# Choosing a temperature to tell two trace donors apart

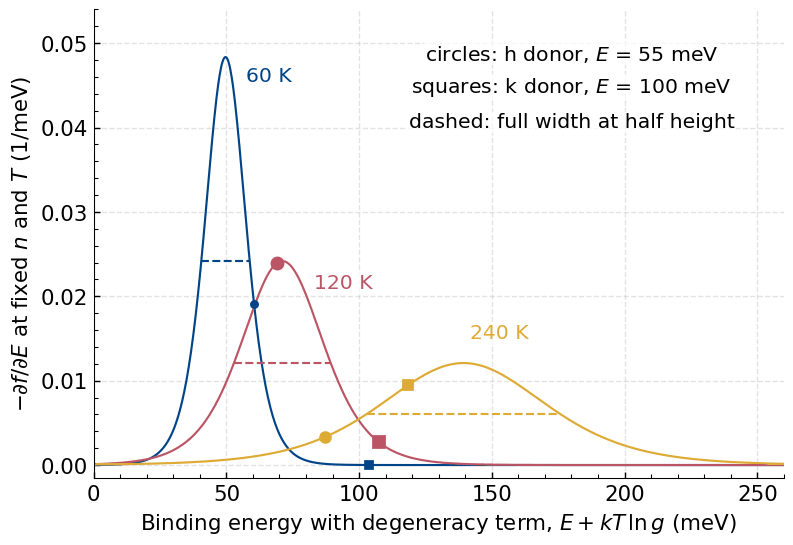

**The need.** A nitrogen-doped 4H-SiC layer will receive a trace donor, too dilute to alter the electron density $n$. Its binding energy $E$ is known only to lie between 50 and 75 meV. Two variants of it, 4 meV apart and both within that range, must differ in ionised fraction $f$ by at least 0.04. Which of the three temperatures should be used?

**The specification.** A difference of 0.04 over 4 meV is an average slope of 0.010 per meV between the variants, wherever the pair lies in the range. The curves give the slope for any single-electron donor in the modelled host, whose $n$ follows from charge balance between $10^{16}\ \mathrm{cm^{-3}}$ donors on each of the h and k sites and $10^{15}\ \mathrm{cm^{-3}}$ acceptors. The circles and squares mark the host's own donors.

**Placing the range on the axis.** Take a degeneracy $g=2$ for the trace donor. The term $kT\ln 2$ then adds about 4, 7 and 14 meV, so the range becomes:

| Temperature | Range on the horizontal axis |
|---|---|
| 60 K | 54–79 meV |
| 120 K | 57–82 meV |
| 240 K | 64–89 meV |

Follow each curve over its own interval, against a horizontal line at 0.010. The blue curve starts far above the line, but look where it is by 79 meV. The yellow curve never reaches the line within its interval. Only the 120 K curve stays above it throughout.

**The choice: 120 K.** The weakest point is the shallow end, where the slope is about 0.016 per meV. The variants therefore differ by at least $4\times0.016=0.064$, which is 1.6 times the need. The interval also fits inside the dashed line, with about 4 meV to spare on the left and 7 meV on the right.

**The law behind it.** As a level deepens past the chemical potential, $f$ falls from 1 to 0. Every full curve therefore encloses an area of 1, and height must be paid for in width. The peak height is $1/(4kT)$ and the full width at half height is $3.53\,kT$. The peak sits at the depth of the chemical potential below the band edge, which the host sets.

**A new case.** Suppose the uncertainty in $E$ is a range of width $W$, and the host doping can be adjusted to centre the peak on it. Matching $W$ to the dashed width guarantees a slope of

$$\frac{1}{8kT}=\frac{3.53}{8W}\approx\frac{0.44}{W}.$$

Optimising the temperature raises this only to $0.45/W$.

Both variants lie inside the range, so even the outermost pair has its midpoint 2 meV from the end. The slope there sets their difference, so use $W-4$ meV in place of $W$.

For $W=60$ meV, the slope is at best $0.45/56=0.0080$ per meV, a difference of 0.032. No temperature meets the original specification. The remedy is to narrow the range to 48 meV or less before choosing one.